# Low-frequency transverse permittivity from the ion polarisation drift

Dear colleague,

A magnetised plasma driven slowly across its magnetic field behaves like a dielectric whose relative permittivity is set by its mass density:

$$\varepsilon_\perp \simeq 1+\frac{nM}{\varepsilon_0B^2}.$$

Here $n$ is the ion density, $M$ the ion mass and $B$ the magnetic flux density. The derivation below starts from the force on one particle, keeps the electrons and the finite frequency until the end, and then shows what each contributes. It also shows what "few collisions" has to mean for this result.

## 1. Premises and conventions

1. The plasma is uniform and contains electrons (charge $-e$, mass $m$) and one species of singly charged ions (charge $+e$, mass $M>m$), each with density $n$.
2. The magnetic field is steady and uniform, $\mathbf B=B\hat{\mathbf z}$ with $B>0$. The magnetic field of the oscillating current is left out of the force.
3. The electric field is uniform and transverse, $\mathbf E=E(t)\hat{\mathbf x}$, with $E(t)=E_0\cos\omega t$. It is the total field inside the plasma.
4. Particle speeds are non-relativistic. Collisions are absent until Section 7.

For a species $s$ with charge $q_s$ and mass $m_s$, I use the signed cyclotron frequency $\Omega_s=q_sB/m_s$. The positive magnitudes are $\Omega_i=eB/M$ for ions and $\Omega_e=eB/m$ for electrons. All these frequencies are angular, in SI units.

The whole plasma current is counted as polarisation current, so that

$$\mathbf J=\frac{\partial\mathbf P}{\partial t},\qquad \mathbf D=\varepsilon_0\mathbf E+\mathbf P .$$

No separate free current of the plasma remains. The transverse permittivity is defined by the component along the applied field, $D_x=\varepsilon_0\varepsilon_\perp E$.

## 2. From one particle to the mean velocity

A single particle obeys

$$m_s\frac{d\mathbf v}{dt}=q_s(\mathbf E+\mathbf v\times\mathbf B).$$

The fields are the same at every particle, and the right-hand side is linear in $\mathbf v$. Averaging over all particles of a species therefore gives the same equation for the mean velocity $\mathbf u_s$, whatever the velocity distribution. There is no pressure force, because the plasma is uniform. The mean velocity is also uniform, so its divergence vanishes and the density stays constant.

Since $\mathbf u\times\hat{\mathbf z}=(u_y,-u_x,0)$, the transverse components are

$$\dot u_x=\frac{\Omega_s}{B}E+\Omega_su_y,\qquad \dot u_y=-\Omega_su_x, \tag{1}$$

where $q_s/m_s=\Omega_s/B$ has been used.

## 3. The polarisation drift in its simplest form

Before the oscillating field, take a field that grows steadily from zero, $E=\kappa t$ with constant $\kappa$. Let the mean velocity also start from zero. The solution of (1) is

$$u_x=\frac{\kappa}{\Omega_sB}\,(1-\cos\Omega_st),\qquad
u_y=-\frac{\kappa t}{B}+\frac{\kappa}{\Omega_sB}\sin\Omega_st .$$

To check it, differentiate. The first component gives $\dot u_x=(\kappa/B)\sin\Omega_st$. In the first equation of (1), the terms $\pm\Omega_s\kappa t/B$ cancel and leave the same expression. The second component gives $\dot u_y=-(\kappa/B)(1-\cos\Omega_st)$, which is $-\Omega_su_x$.

Averaged over a cyclotron period, the cosine vanishes. What remains along the electric field is the polarisation drift,

$$\langle u_x\rangle=\frac{\kappa}{\Omega_sB}=\frac{m_s}{q_sB^2}\frac{dE}{dt}. \tag{2}$$

The mechanism can be read from (1). The drift $u_y=-E/B$ must speed up as $E$ grows. The force that accelerates it is the magnetic force $-q_su_xB$, so a velocity $u_x$ is needed. A heavier particle needs more force and hence a larger $u_x$.

Ions and electrons drift in opposite directions along $\mathbf E$, because (2) contains $1/q_s$. Their currents add, because the current contains another factor $q_s$.

## 4. Response to the oscillating field

For $E=E_0\cos\omega t$, differentiate the first equation of (1) and insert the second:

$$\ddot u_x+\Omega_s^2u_x=\frac{\Omega_s}{B}\dot E .$$

The right-hand side oscillates at $\omega$, so the driven solution satisfies $\ddot u_x=-\omega^2u_x$. For $\omega\ne|\Omega_s|$ this gives

$$u_x=\frac{\Omega_s}{B}\,\frac{\dot E}{\Omega_s^2-\omega^2}
=\frac{m_s}{q_sB^2}\,\frac{\dot E}{1-\omega^2/\Omega_s^2}. \tag{3}$$

The first equation of (1) then yields the other component:

$$u_y=\frac{\dot u_x}{\Omega_s}-\frac EB
=-\frac EB\left(\frac{\omega^2}{\Omega_s^2-\omega^2}+1\right)
=-\frac EB\,\frac{1}{1-\omega^2/\Omega_s^2}. \tag{4}$$

A free rotation at $\Omega_s$ can be added to this solution. It oscillates at $|\Omega_s|$ and not at $\omega$, so it does not enter the permittivity. As $\omega/\Omega_s\to0$, the coefficient of $\dot E$ in (3) becomes that of the polarisation drift (2).

## 5. Current, polarisation and permittivity

Multiply (3) by $nq_s$ and add the two species. The charge cancels:

$$J_x=\left[\frac{nM}{B^2}\frac{1}{1-\omega^2/\Omega_i^2}
+\frac{nm}{B^2}\frac{1}{1-\omega^2/\Omega_e^2}\right]\dot E .$$

Integrating once in time, and keeping the part that oscillates at $\omega$, replaces $\dot E$ by $E$ and $J_x$ by $P_x$. Since $\varepsilon_\perp=1+P_x/(\varepsilon_0E)$,

$$\varepsilon_\perp(\omega)=1+\frac{nM}{\varepsilon_0B^2}\frac{1}{1-\omega^2/\Omega_i^2}
+\frac{nm}{\varepsilon_0B^2}\frac{1}{1-\omega^2/\Omega_e^2}. \tag{5}$$

This follows from the premises without a low-frequency approximation. Putting both fractions over a common denominator, with $\Omega_e/\Omega_i=M/m$, gives the compact form

$$\varepsilon_\perp(\omega)=1+\frac{n(M+m)}{\varepsilon_0B^2}\,
\frac{1-\omega^2/(\Omega_i\Omega_e)}{(1-\omega^2/\Omega_i^2)(1-\omega^2/\Omega_e^2)} .$$

Now let $\omega\ll\Omega_i$. Because $\Omega_i<\Omega_e$, the frequency is then also far below $\Omega_e$, and every frequency factor tends to one:

$$\boxed{\;\varepsilon_\perp\to1+\frac{n(M+m)}{\varepsilon_0B^2}\;} \tag{6}$$

The electron term is smaller than the ion term by the factor $m/M$. Dropping it leaves

$$\varepsilon_\perp\simeq1+\frac{nM}{\varepsilon_0B^2}. \tag{7}$$

The leading relative correction to the ion term is $+\omega^2/\Omega_i^2$, from expanding the first fraction in (5). Formula (6) therefore approaches the full result quadratically in $\omega/\Omega_i$.

### The current perpendicular to both fields

Equation (4) contains the drift $-E/B$, which is larger than the polarisation drift by $|\Omega_s|/\omega$ in amplitude. It might seem to spoil the description by one scalar permittivity. Its current is

$$J_y=-\frac{neE}{B}\left[\frac1{1-\omega^2/\Omega_i^2}-\frac1{1-\omega^2/\Omega_e^2}\right].$$

At leading order both species drift together, and the two terms cancel because the plasma is neutral. Dividing the amplitude of the remainder by that of $J_x$ gives, for $\omega<\Omega_i$,

$$\frac{|J_y|}{|J_x|}=\frac{\omega}{\Omega_i}\,
\frac{1-m/M}{1-\omega^2/(\Omega_i\Omega_e)} . \tag{8}$$

This ratio vanishes as $\omega/\Omega_i\to0$. In that limit $\mathbf P$ is parallel to $\mathbf E$. By symmetry about $\mathbf B$, the same permittivity applies to every transverse field direction. The approach is linear in $\omega/\Omega_i$, so the sideways current sets a stricter frequency condition than the correction to $\varepsilon_\perp$.

## 6. Where the energy goes

The dielectric energy can be checked against the mechanical energy. Return to the growing field $E=\kappa t$, but start the species with $u_x=\kappa/(\Omega_sB)$ and $u_y=0$. Then (1) is solved by constant $u_x$ and $u_y=-E/B$, with no rotation. The work done by the field per unit volume up to time $\tau$ is

$$\int_0^\tau nq_sEu_x\,dt=\frac{nm_s\kappa^2}{B^2}\int_0^\tau t\,dt
=\frac12nm_s\left(\frac{E(\tau)}{B}\right)^2 .$$

That is the kinetic energy gained by the drift $u_y$. Individual velocities relative to the mean rotate without changing length, because the electric force drops out of their equation. The random kinetic energy therefore stays constant.

Adding both species and the vacuum field energy gives

$$\frac12\varepsilon_0E^2+\frac12n(M+m)\frac{E^2}{B^2}
=\frac12\varepsilon_0\varepsilon_\perp E^2,$$

with $\varepsilon_\perp$ from (6). The large permittivity thus represents the kinetic energy of plasma moving across the magnetic field.

## 7. What "few collisions" means

Suppose now that neutrals at rest exert a friction force $-m_s\nu_s\mathbf u_s$ on each species, with constant rates $\nu_i$ and $\nu_e$. Friction between electrons and ions is left out. For this section, write the fields as complex amplitudes multiplying $e^{-i\omega t}$. A positive imaginary part of $\varepsilon_\perp$ then means absorption.

In (1), each time derivative becomes $\nu_s-i\omega$:

$$(\nu_s-i\omega)u_x=\frac{\Omega_s}{B}E+\Omega_su_y,\qquad
(\nu_s-i\omega)u_y=-\Omega_su_x .$$

Eliminating $u_y$ gives

$$u_x=\frac{\Omega_s}{B}\,\frac{(\nu_s-i\omega)E}{\Omega_s^2+(\nu_s-i\omega)^2}.$$

The current is $J_x=-i\omega P_x$. The contribution of species $s$ to the permittivity is therefore $\chi_s=inq_su_x/(\varepsilon_0\omega E)$. With $q_s\Omega_s/B=m_s\Omega_s^2/B^2$,

$$\chi_s=\frac{nm_s}{\varepsilon_0B^2}\,
\frac{1+i\nu_s/\omega}{1+(\nu_s-i\omega)^2/\Omega_s^2}. \tag{9}$$

When $\omega$ and $\nu_s$ are both far below $|\Omega_s|$, the denominator tends to one. The real part is then the collisionless value, and the imaginary part is larger or smaller than it according to $\nu_s/\omega$. For both species together, the ratio of absorbing to reactive plasma response is

$$\delta=\frac{M\nu_i+m\nu_e}{(M+m)\,\omega}. \tag{10}$$

A nearly lossless plasma response requires $\delta\ll1$. It is not enough that the ions complete many cyclotron turns between collisions. They must also suffer little friction during one period of the drive. Lowering the frequency improves the condition $\omega\ll\Omega_i$ but makes $\delta$ larger.

## 8. Numbers for a hydrogen plasma

Take a hydrogen plasma with $n=$ 10¹⁷ m⁻³ and $B=$ 0.1 T, driven at 50 kHz. The model assumes that all ions are protons and, for the permittivity, that collisions are absent.

First check the frequency condition. The ion cyclotron frequency is $\Omega_i/2\pi=$ 1.52 MHz, so $\omega/\Omega_i=$ 0.0328. The drive lies below one tenth of the ion cyclotron frequency. The terms of (5) are then:

| Contribution to $\varepsilon_\perp$ | Value |
|---|---:|
| Vacuum | 1 |
| Ions, low-frequency limit $nM/(\varepsilon_0B^2)$ | 1889.07 |
| Electrons, low-frequency limit $nm/(\varepsilon_0B^2)$ | 1.03 |
| Finite-frequency correction of the ions | 2.03 |
| Full result from (5) | 1893.14 |

The simple formula (7) gives $\varepsilon_\perp=$ 1890.07. The full result exceeds it by 0.16 percent. In this plasma the electron term is larger than the vacuum term, so a calculation that retains the 1 for accuracy should retain the electrons as well. By (8), the sideways current is 3.3 percent of the current along $\mathbf E$.

The full permittivity climbs away from the constant value of the simple formula as the drive frequency rises towards the ion cyclotron frequency. Both (5) and (7) are plotted against $\omega/2\pi$ for the collisionless hydrogen plasma, with $n=$ 10¹⁷ m⁻³ and $B=$ 0.1 T held fixed. At the marked drive frequency of 50 kHz the two curves nearly coincide.

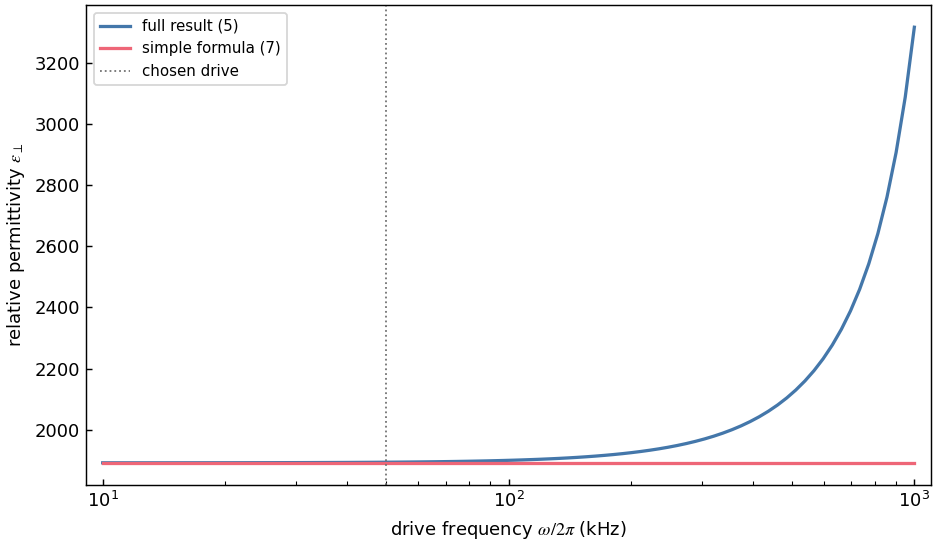

To picture the motion, assume a field amplitude inside the plasma of 100 V/m. In the low-frequency limit, the ions are displaced along the field with amplitude $ME_0/(eB^2)=$ 0.104 mm. Across both fields, ions and electrons move together with speed amplitude $E_0/B=$ 1000 m/s and displacement amplitude $E_0/(\omega B)=$ 3.18 mm. The polarisation current density has amplitude $\omega n(M+m)E_0/B^2=$ 0.526 A/m².

Finally, choose a permitted loss ratio $\delta=$ 0.01. If ion friction alone acts, (10) allows $\nu_i$ up to 3140 s⁻¹. If electron friction alone acts, it allows $\nu_e$ up to 5.77 × 10⁶ s⁻¹. Within these limits on friction, the model plasma responds to the transverse drive as a dielectric with a relative permittivity of about 1890.